# Solution key: the resistor between two acceptor sites

## Question

A germanium thermistor doped with gallium conducts at 0.3 K by holes that hop between acceptors. Consider one pair of acceptors, $i$ and $j$, a distance $r_{ij}$ apart.

**Conventions.** Holes carry charge $+e$, and all energies are hole energies. $E_i$ is the energy of a hole on site $i$, electrostatic energy included. $\mu$ is the electrochemical potential of the holes in equilibrium. The current $I_{ij}$ is positive when it flows from $i$ to $j$. The voltage $V_{ij}$ is the electrochemical potential of the holes at $i$ minus that at $j$, divided by $e$.

**Model.** Each site has one non-degenerate level that holds at most one hole. The occupations $f_i$ and $f_j$ are statistically independent. The phonons are in equilibrium at temperature $T$, and $E_i\neq E_j$. A hole on $i$ hops to an empty site $j$ at the rate

$$w_{ij}=\gamma_{ij}\,e^{-2r_{ij}/a}\,\frac{1}{\left|e^{(E_j-E_i)/kT}-1\right|}.$$

The last factor is the phonon number $N$ for a hop upward in energy and $N+1$ for a hop downward. The length $a$ is defined by the decay $e^{-r/a}$ of the wave function's amplitude. The prefactor $\gamma_{ij}=\gamma_{ji}$ is a smooth function of $|E_i-E_j|$.

- **(a)** Find the resistance $R_{ij}=V_{ij}/I_{ij}$ for small voltages. *[8 marks]*
- **(b)** Find its exponential dependence when $|E_i-E_j|$, $|E_i-\mu|$ and $|E_j-\mu|$ are all well above $kT$. *[4 marks]*
- **(c)** Evaluate the resistance, and the current at 0.001 mV, for the model pair tabulated at the end. *[4 marks]*

## A wrong attempt at (a)

**This attempt is wrong, and so is its answer, $R_{ij}=\infty$.**

> The voltage shifts the site energies:
>
> $$E_i'=E_i+e\varphi_i,\qquad E_j'=E_j+e\varphi_j,\qquad \varphi_i-\varphi_j=V_{ij}.$$
>
> The occupations follow from the Fermi function with the shifted energies:
>
> $$f_i=\frac{1}{e^{(E_i'-\mu)/kT}+1},\qquad f_j=\frac{1}{e^{(E_j'-\mu)/kT}+1}.$$
>
> The numbers of hops per unit time are $\Gamma_{ij}=f_i(1-f_j)w_{ij}$ and $\Gamma_{ji}=f_j(1-f_i)w_{ji}$. Their ratio is
>
> $$\frac{\Gamma_{ij}}{\Gamma_{ji}}=e^{(E_j'-E_i')/kT}\;e^{-(E_j'-E_i')/kT}=1.$$
>
> The current $I_{ij}=e(\Gamma_{ij}-\Gamma_{ji})$ is therefore zero at every voltage, and $R_{ij}=\infty$.

## The symptom

The answer contains neither the distance nor the temperature nor the hop rate. It declares the pair an open circuit, although holes hop across it in both directions.

A sudden step in the site potentials turns this suspicion into a contradiction. Let the potentials change from zero to $\varphi_i$ and $\varphi_j$, and look at the pair before any hole has hopped. The occupations still have their old equilibrium values, so that

$$\frac{f_i(1-f_j)}{f_j(1-f_i)}=e^{(E_j-E_i)/kT}.$$

The hop rates already contain the new energies:

$$\frac{w_{ij}}{w_{ji}}=e^{-(E_j-E_i)/kT}\,e^{e(\varphi_i-\varphi_j)/kT}.$$

The product of the two ratios is

$$\frac{\Gamma_{ij}}{\Gamma_{ji}}=e^{e(\varphi_i-\varphi_j)/kT}.$$

This differs from 1 whenever $\varphi_i\neq\varphi_j$, so a net current crosses the pair at that instant. An infinite resistance would pass no current at any instant.

## The faulty line

The fault lies in the occupations:

$$f_i=\frac{1}{e^{(E_i'-\mu)/kT}+1},\qquad f_j=\frac{1}{e^{(E_j'-\mu)/kT}+1}\qquad\textbf{(wrong)}$$

The site potentials have been perturbed, but both sites have kept the same $\mu$. These are the occupations of a new equilibrium, in which the holes have finished adjusting to the shifted levels. By the definition of voltage in the question, one common $\mu$ means $V_{ij}=0$. The attempt has thus found the current at zero voltage, which is indeed zero, and has assigned it to a finite voltage.

The line must read

$$f_i=\frac{1}{e^{(E_i'-\mu_i)/kT}+1},\qquad f_j=\frac{1}{e^{(E_j'-\mu_j)/kT}+1},\qquad \mu_i-\mu_j=eV_{ij}.$$

Any occupation between 0 and 1 can be written in this way, because the line is equivalent to $\mu_i=E_i'+kT\ln[f_i/(1-f_i)]$. It defines the local electrochemical potential.

## Mended derivation

### Step 1: the equilibrium hop rate *[2 marks]*

In equilibrium $\mu_i=\mu_j=\mu$. The occupations then give

$$\frac{f_i(1-f_j)}{f_j(1-f_i)}=e^{(E_j-E_i)/kT},\qquad \frac{w_{ij}}{w_{ji}}=e^{-(E_j-E_i)/kT}.$$

The hops in the two directions balance, and both have the rate

$$\Gamma^0_{ij}=f_i(1-f_j)\,w_{ij}=\Gamma^0_{ji}.$$

### Step 2: both perturbations *[3 marks]*

Let the site energies become $E_i'$ and $E_j'$, and the local electrochemical potentials $\mu_i$ and $\mu_j$. The occupation factors now obey

$$\frac{f_i(1-f_j)}{f_j(1-f_i)}=e^{(E_j'-E_i')/kT}\,e^{(\mu_i-\mu_j)/kT}.$$

The ratio of the hop rates is $e^{-(E_j'-E_i')/kT}$, since the common prefactor $\gamma_{ij}$ cancels. Hence

$$\frac{\Gamma_{ij}}{\Gamma_{ji}}=e^{(\mu_i-\mu_j)/kT}=e^{eV_{ij}/kT}.$$

The shifts of the site energies have dropped out of the ratio. The current is

$$I_{ij}=e\,\Gamma_{ji}\left(e^{eV_{ij}/kT}-1\right).$$

### Step 3: linearisation *[3 marks]*

The bracket is already of first order in the voltage: it equals $eV_{ij}/kT$ plus terms of higher order. The factor $\Gamma_{ji}$ is therefore needed at zeroth order, where it equals $\Gamma^0_{ij}$. Changes of $\gamma_{ij}$, of the phonon factor and of the occupations in $\Gamma_{ji}$ enter the current at second order. The result is

$$I_{ij}=\frac{e^2\Gamma^0_{ij}}{kT}\,V_{ij},\qquad \boxed{R_{ij}=\frac{kT}{e^2\,\Gamma^0_{ij}}}$$

The sudden step agrees with this. Occupations that stay fixed while the energies shift by $e\varphi_i$ and $e\varphi_j$ correspond to $\mu_i=\mu+e\varphi_i$ and $\mu_j=\mu+e\varphi_j$. The voltage is then $\varphi_i-\varphi_j$, and Step 2 returns the ratio found under the symptom.

### Step 4: the exponential form, part (b) *[4 marks]*

Write $x_i=(E_i-\mu)/kT$ and $x_j=(E_j-\mu)/kT$. The three factors of the equilibrium rate are

$$f_i=\frac{e^{-x_i/2}}{2\cosh(x_i/2)},\qquad 1-f_j=\frac{e^{x_j/2}}{2\cosh(x_j/2)},\qquad \frac{1}{|e^{x_j-x_i}-1|}=\frac{e^{-(x_j-x_i)/2}}{2\sinh(|x_j-x_i|/2)}.$$

The exponentials in the numerators multiply to 1. This leaves an expression symmetric in $i$ and $j$:

$$\Gamma^0_{ij}=\frac{\gamma_{ij}\,e^{-2r_{ij}/a}}{8\cosh(x_i/2)\,\cosh(x_j/2)\,\sinh(|x_i-x_j|/2)}.$$

For arguments well above 1, $2\cosh(x/2)$ tends to $e^{|x|/2}$ and $2\sinh(|x|/2)$ tends to $e^{|x|/2}$. The resistance becomes

$$\boxed{R_{ij}\simeq\frac{kT}{e^2\gamma_{ij}}\exp\!\left[\frac{2r_{ij}}{a}+\frac{|E_i-E_j|+|E_i-\mu|+|E_j-\mu|}{2kT}\right]}$$

Half the sum of the three energies equals the largest of them, because $E_i$, $E_j$ and $\mu$ are three points on a line. For levels on opposite sides of $\mu$ the thermal exponent is $|E_i-E_j|/kT$. For levels on the same side it is the larger of $|E_i-\mu|/kT$ and $|E_j-\mu|/kT$.

## Size of the error, part (c) *[4 marks]*

The temperature and the voltage are given. The other entries are assumed parameters of a model pair, so the results below belong to the model.

| Quantity | Value | Status |
|---|---|---|
| $T$ | 0.3 K | given |
| $V_{ij}$ | 0.001 mV | given |
| $r_{ij}$ | 40 nm | assumed |
| $a$ | 8 nm | assumed |
| $E_i-\mu$ | −0.1 meV | assumed |
| $E_j-\mu$ | 0.15 meV | assumed |
| $\gamma_{ij}$ | 10¹² s⁻¹ | assumed |

The thermal energy $kT$ is 0.0259 meV. In units of $kT$, the energies $|E_i-\mu|$, $|E_j-\mu|$ and $|E_i-E_j|$ are 3.87, 5.80 and 9.67.

The symmetric expression of Step 4 gives an equilibrium rate $\Gamma^0_{ij}$ of 2800 s⁻¹ in each direction. The boxed result of Step 3 then gives a resistance of 5.77 × 10¹⁰ Ω. The exponential form gives 5.63 × 10¹⁰ Ω.

Step 4 is illustrated by plotting both forms of the resistance against $E_j-\mu$, with $E_i-\mu$ fixed at −0.1 meV, $T$ at 0.3 K, and $r_{ij}$, $a$ and $\gamma_{ij}$ at their values in the table. The exponential form is flat while $E_j$ lies between $E_i$ and $\mu$, and rises once $E_j$ is above $\mu$. The symmetric expression rounds off this kink, running above the exponential form near $E_j=\mu$, and drops below it as $E_j$ approaches $E_i$.

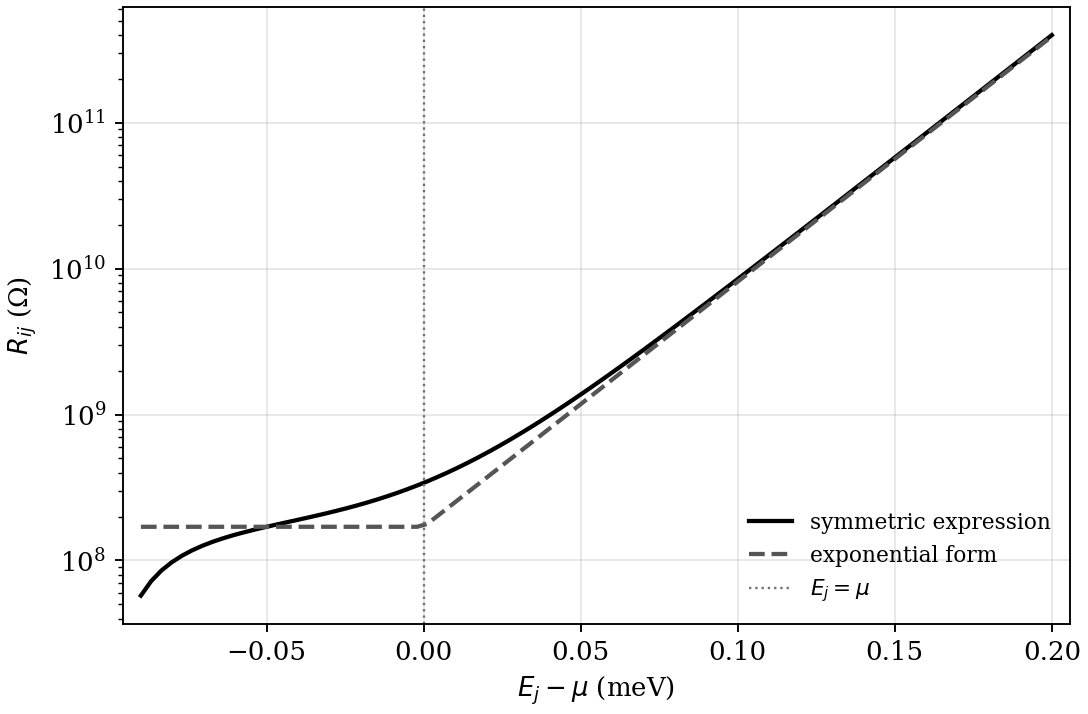

| At the given voltage | Wrong attempt | Mended result |
|---|---|---|
| Conductance | 0 | 1.73 × 10⁻¹¹ Ω⁻¹ |
| Current | 0 | 1.73 × 10⁻¹⁷ A |
| Net hops from $i$ to $j$ | 0 | 108 s⁻¹ |

The slip loses the whole current. Its absolute size is 1.73 × 10⁻¹⁷ A, and the relative error of the conductance is $-1$.

Linearisation does not cause this error. With the site energies held fixed and the local electrochemical potentials set to $\mu\pm eV_{ij}/2$, the unexpanded rates give 1.70 × 10⁻¹⁷ A. The linear result differs from this by 1.9 percent.

The slip also removes the thermistor's response to temperature. Let $\gamma_{ij}$, $a$, the site energies and $\mu$ be independent of temperature. Differentiating the boxed result of Step 3, with the symmetric form of $\Gamma^0_{ij}$, gives

$$\frac{d\ln R_{ij}}{d\ln T}=1-\frac{x_i}{2}\tanh\frac{x_i}{2}-\frac{x_j}{2}\tanh\frac{x_j}{2}-\frac{|x_i-x_j|}{2}\coth\frac{|x_i-x_j|}{2}.$$

For the model pair this slope is −8.57. The resistance falls as the temperature rises, whereas the wrong attempt gives an infinite resistance at every temperature.